# The 9j symbol as a sum over six 3j symbols

## Statement

Four independent angular momenta $j_1,\dots,j_4$, in units of $\hbar$, can be coupled to a total $J$ through the pairs (12)(34), the *row scheme*, or through (13)(24), the *column scheme*. Condon–Shortley phases are used, each pair is coupled in the order written, and $[x]=2x+1$. The 9j symbol is defined by the overlap

$$U=\langle (j_1j_3)J_{13},(j_2j_4)J_{24};JM\,|\,(j_1j_2)J_{12},(j_3j_4)J_{34};JM\rangle=\sqrt{[J_{12}][J_{34}][J_{13}][J_{24}]}\;W,\qquad W=\begin{Bmatrix}j_1&j_2&J_{12}\\ j_3&j_4&J_{34}\\ J_{13}&J_{24}&J\end{Bmatrix}.\tag{1}$$

Every row and column is taken to obey the triangle rule and to have an integer sum. Give each entry a projection and form the 3j symbols of the rows,

$$R_1=\begin{pmatrix}j_1&j_2&J_{12}\\ m_1&m_2&M_{12}\end{pmatrix},\quad R_2=\begin{pmatrix}j_3&j_4&J_{34}\\ m_3&m_4&M_{34}\end{pmatrix},\quad R_3=\begin{pmatrix}J_{13}&J_{24}&J\\ M_{13}&M_{24}&M\end{pmatrix},$$

and of the columns,

$$C_1=\begin{pmatrix}j_1&j_3&J_{13}\\ m_1&m_3&M_{13}\end{pmatrix},\quad C_2=\begin{pmatrix}j_2&j_4&J_{24}\\ m_2&m_4&M_{24}\end{pmatrix},\quad C_3=\begin{pmatrix}J_{12}&J_{34}&J\\ M_{12}&M_{34}&M\end{pmatrix}.$$

**Six-symbol formula.** The 9j symbol is the sum of their product over all nine projections, with no phase factor and no weight:

$$W=\sum_{\text{all }m,\,M}R_1R_2R_3\,C_1C_2C_3.\tag{2}$$

Four projections are independent. They may be taken as $m_1,\dots,m_4$, with $M_{ab}=-m_a-m_b$ and $M=m_1+m_2+m_3+m_4$.

**Five-symbol formula.** If the projections $M_{13},M_{24},M$ of the bottom row are held fixed,

$$W R_3=\sum_{m_1,m_2,m_3,m_4,M_{12},M_{34}}R_1R_2\,C_1C_2C_3.\tag{3}$$

## A four-state model

The model is a pair of donors on distinguishable sites in a semiconductor. Each has one bound electron of spin $s=1/2$ in a fixed orbital and a nucleus of assumed spin $i=3/2$. Set $j_1=j_3=s$ and $j_2=j_4=i$. The row scheme then has the donor spins $J_{12}=f_1$ and $J_{34}=f_2$, each 1 or 2. The column scheme has the total electron spin $J_{13}=S$ and the total nuclear spin $J_{24}=I$. The overall spin is $J=F$.

The sector $M=4$ holds one state, which belongs to both schemes. The next sector, $M=3$, holds four states, one with $F=4$ and three with $F=3$. The latter give a square matrix $U$ of order three and nine symbols

$$W=\begin{Bmatrix}1/2&3/2&f_1\\ 1/2&3/2&f_2\\ S&I&3\end{Bmatrix}.$$

In the table, $U$ and the closed form of $W$ come from the state vectors constructed below, without 3j symbols. The last column is the general sum (2), taken over the $2\cdot4\cdot2\cdot4$ choices of $m_1,\dots,m_4$.

| $(f_1,f_2)$ | $(S,I)$ | $U$ | $W$, closed form | Its value | Sum (2) |
|---|---|---|---|---|---|
| (2,2) | (1,3) | $0$ | $0$ | 0 | 0 |
| (2,2) | (1,2) | $\sqrt3/2$ | $1/(10\sqrt5)$ | 0.04472 | 0.04472 |
| (2,2) | (0,3) | $1/2$ | $1/(10\sqrt7)$ | 0.03780 | 0.03780 |
| (2,1) | (1,3) | $1/\sqrt2$ | $1/(3\sqrt{70})$ | 0.03984 | 0.03984 |
| (2,1) | (1,2) | $1/\sqrt8$ | $1/(30\sqrt2)$ | 0.02357 | 0.02357 |
| (2,1) | (0,3) | $-\sqrt{3/8}$ | $-1/(2\sqrt{70})$ | -0.05976 | -0.05976 |
| (1,2) | (1,3) | $1/\sqrt2$ | $1/(3\sqrt{70})$ | 0.03984 | 0.03984 |
| (1,2) | (1,2) | $-1/\sqrt8$ | $-1/(30\sqrt2)$ | -0.02357 | -0.02357 |
| (1,2) | (0,3) | $\sqrt{3/8}$ | $1/(2\sqrt{70})$ | 0.05976 | 0.05976 |

The two routes agree in magnitude and sign for all nine symbols.

## Proof of the general formulas

**Projection.** The total ladder operators act with the same coefficients on the multiplets of both schemes. Overlaps therefore vanish between different $J$ or $M$, and $U$ does not depend on $M$.

Project the row-scheme state on the product $|(j_1j_3)J_{13},-M_{13}\rangle\,|(j_2j_4)J_{24},-M_{24}\rangle$. Expanding the state in the column scheme gives $U$ times one Clebsch–Gordan coefficient. Expanding both states in products of the four single spins gives a sum of five coefficients, all real:

$$\begin{aligned}U\,\langle J_{13},-M_{13};J_{24},-M_{24}|JM\rangle=\sum\;&\langle j_1m_1;j_2m_2|J_{12},-M_{12}\rangle\,\langle j_3m_3;j_4m_4|J_{34},-M_{34}\rangle\\ \times\;&\langle j_1m_1;j_3m_3|J_{13},-M_{13}\rangle\,\langle j_2m_2;j_4m_4|J_{24},-M_{24}\rangle\\ \times\;&\langle J_{12},-M_{12};J_{34},-M_{34}|JM\rangle.\end{aligned}\tag{4}$$

The summation variables are those of (3).

**Conversion.** The 3j symbol is defined by

$$\langle a\alpha;b\beta|c\gamma\rangle=(-1)^{a-b+\gamma}\sqrt{[c]}\begin{pmatrix}a&b&c\\ \alpha&\beta&-\gamma\end{pmatrix},\tag{5}$$

and reversing its three projections multiplies it by $(-1)^{a+b+c}$. By (5), the four coefficients that couple single spins are proportional to $R_1,R_2,C_1,C_2$. The other two need one reversal each:

$$\langle J_{12},-M_{12};J_{34},-M_{34}|JM\rangle=(-1)^{2J_{12}+J+M}\sqrt{[J]}\;C_3,$$

$$\langle J_{13},-M_{13};J_{24},-M_{24}|JM\rangle=(-1)^{2J_{13}+J+M}\sqrt{[J]}\;R_3.$$

**Phases.** In a nonzero term, $-M_{12}-M_{34}=-M_{13}-M_{24}=M$. The three coefficients of the row scheme and the three of the column scheme thus carry the integer exponents

$$\varphi_r=j_1-j_2+j_3-j_4+2J_{12}+J+2M,\qquad \varphi_c=j_1-j_3+j_2-j_4+2J_{13}+J+2M.$$

Their difference is

$$\varphi_r-\varphi_c=2(J_{12}-j_1-j_2)-2(J_{13}-j_1-j_3).$$

Both brackets are integers, so the difference is even and the signs cancel. The factor $\sqrt{[J]}$ occurs on both sides of (4), and the remaining square roots are those of (1). This proves (3).

**Last summation.** Normalisation of the coupled states gives $\sum_{M_{13},M_{24}}R_3^2=1/[J]$ for each allowed $M$. Multiply (3) by $R_3$ and sum over $M_{13}$ and $M_{24}$. Each $M$ then contributes $W/[J]$, and the sum over its $[J]$ values proves (2).

**Counting.** A 3j symbol vanishes unless its projections add to zero. Of these six conditions, those of $R_1,R_2,C_1,C_2$ fix the four $M_{ab}$. Those of $R_3$ and $C_3$ then give the same equation for $M$. Five conditions are independent, which leaves four of the nine projections free.

## Solution of the model

Let $|k\rangle$, with $k=1,\dots,4$, be the state in which spin $j_k$ is one step below its highest projection and the other three are at their highest. Vectors are written as components in this basis.

For any two spins $a$ and $b$, let $|a{\downarrow}\rangle$ and $|b{\downarrow}\rangle$ be the states with that one spin lowered by one step. The relation $J_-|j,j\rangle=\sqrt{2j}\,|j,j-1\rangle$, orthogonality and the phase convention give the coupled states

$$|a+b,\,a+b-1\rangle=\frac{\sqrt a\,|a{\downarrow}\rangle+\sqrt b\,|b{\downarrow}\rangle}{\sqrt{a+b}},\qquad |a+b-1,\,a+b-1\rangle=\frac{\sqrt a\,|b{\downarrow}\rangle-\sqrt b\,|a{\downarrow}\rangle}{\sqrt{a+b}}.$$

Applied first within each pair and then between the pairs, these yield the states $|f_1,f_2\rangle_r$ and $|S,I\rangle_c$ with $F=M=3$:

$$\begin{aligned}|2,2\rangle_r&=(-1,-\sqrt3,1,\sqrt3)/\sqrt8,&\qquad |1,3\rangle_c&=(-\sqrt3,1,-\sqrt3,1)/\sqrt8,\\ |2,1\rangle_r&=(0,0,-\sqrt3,1)/2,& |1,2\rangle_c&=(0,-1,0,1)/\sqrt2,\\ |1,2\rangle_r&=(-\sqrt3,1,0,0)/2,& |0,3\rangle_c&=(-1,0,1,0)/\sqrt2.\end{aligned}$$

Their scalar products are the tabulated $U$. Division by $\sqrt{[f_1][f_2][S][I]}$ gives the closed forms of $W$.

**The five-symbol formula term by term.** Take $(f_1,f_2)=(2,2)$, $(S,I)=(1,2)$ and $(M_{13},M_{24},M)=(-1,-2,3)$, for which $R_3=1/\sqrt7$. These projections force $m_1=m_3=1/2$ and leave two terms, $(m_2,m_4)=(3/2,1/2)$ and $(1/2,3/2)$. The first is

$$R_1R_2C_1C_2C_3=\left(-\frac1{\sqrt5}\right)\frac{\sqrt3}{2\sqrt5}\left(-\frac1{\sqrt3}\right)\frac1{\sqrt{10}}\,\frac1{\sqrt{14}}=\frac1{20\sqrt{35}}.$$

In the second, $R_1$ and $R_2$ trade values while $C_2$ and $C_3$ both change sign, so it equals the first. Formula (3) reads $W/\sqrt7=1/(10\sqrt{35})$, which gives the tabulated $W=1/(10\sqrt5)$.

For $I=3$ with the same projections, $C_2$ is equal in the two terms and $C_3$ still changes sign. The terms cancel, and since $R_3=1/(2\sqrt7)$ is nonzero, $W=0$. This is the zero of the table.

## Energy levels of the donor pair

Give the model a hyperfine coupling $A$ and an exchange coupling $K$, in zero magnetic field:

$$H=A(\mathbf s_1\cdot\mathbf i_1+\mathbf s_2\cdot\mathbf i_2)+K\,\mathbf s_1\cdot\mathbf s_2.$$

This scalar operator conserves $F$ and $M$. The hyperfine term is diagonal in the row scheme, with $\mathbf s\cdot\mathbf i=3/4$ for $f=2$ and $-5/4$ for $f=1$. The exchange term is diagonal in the column scheme, where $\mathbf s_1\cdot\mathbf s_2$ equals $1/4$ minus the projector on $S=0$. In the row basis, ordered (2,2), (2,1), (1,2), the $F=3$ block is therefore

$$H=\frac A2\,\mathrm{diag}(3,-1,-1)+K\left(\tfrac14\mathbb 1-uu^{T}\right),\qquad u=\left(\tfrac12,\,-\sqrt{3/8},\,\sqrt{3/8}\right)^{T},$$

where $u$ holds the overlaps $U$ with $(S,I)=(0,3)$.

The combination $(|2,1\rangle_r+|1,2\rangle_r)/\sqrt2$ is orthogonal to $u$ and is an eigenstate with energy $E_0=-A/2+K/4$. On $|2,2\rangle_r$ and $(|1,2\rangle_r-|2,1\rangle_r)/\sqrt2$, the remaining block and its eigenvalues are

$$\begin{pmatrix}\frac{3}{2}A&-\frac{\sqrt{3}}{4}K\\ -\frac{\sqrt{3}}{4}K&-\frac{1}{2}(A+K)\end{pmatrix},\qquad E_\pm=\frac A2-\frac K4\pm\sqrt{A^2+\frac{AK}2+\frac{K^2}4}.$$

For assumed couplings $A/h$ = 100 MHz and $K/h$ = 50 MHz, the model's three $F=3$ levels lie at $E_-/h$ = -77.1 MHz, $E_0/h$ = -37.5 MHz and $E_+/h$ = 152.1 MHz.

The energies $E/h$ of these levels are plotted against the exchange coupling $K/h$, with $A/h$ held at 100 MHz. Without exchange the row scheme is diagonal, and $E_0$ and $E_-$ coincide. As $K$ grows beyond $A$ the column scheme takes over: $E_-$ approaches the exchange energy of the electron singlet, while $E_+$ and $E_0$ become parallel and rise as the two electron-triplet levels.

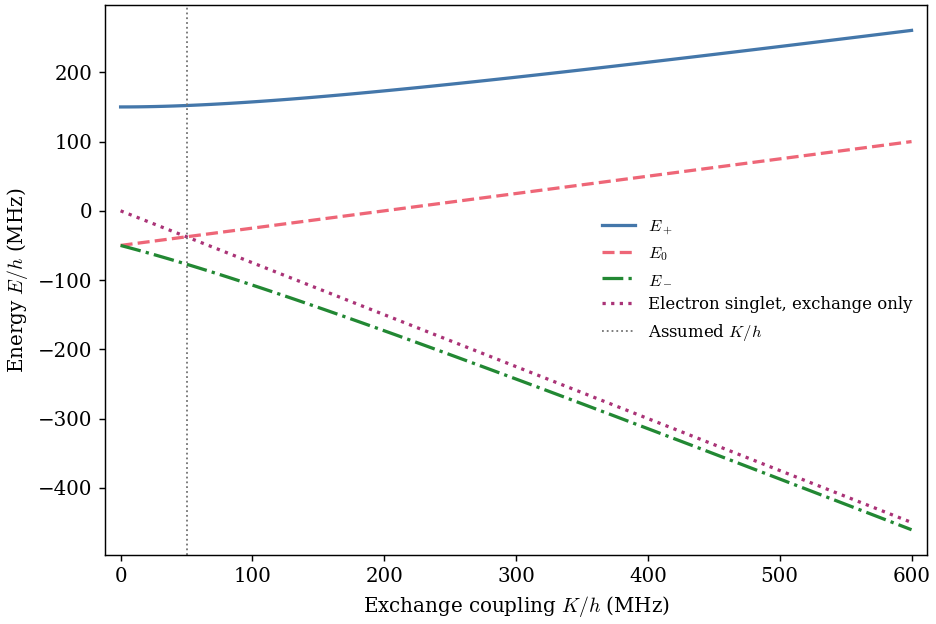

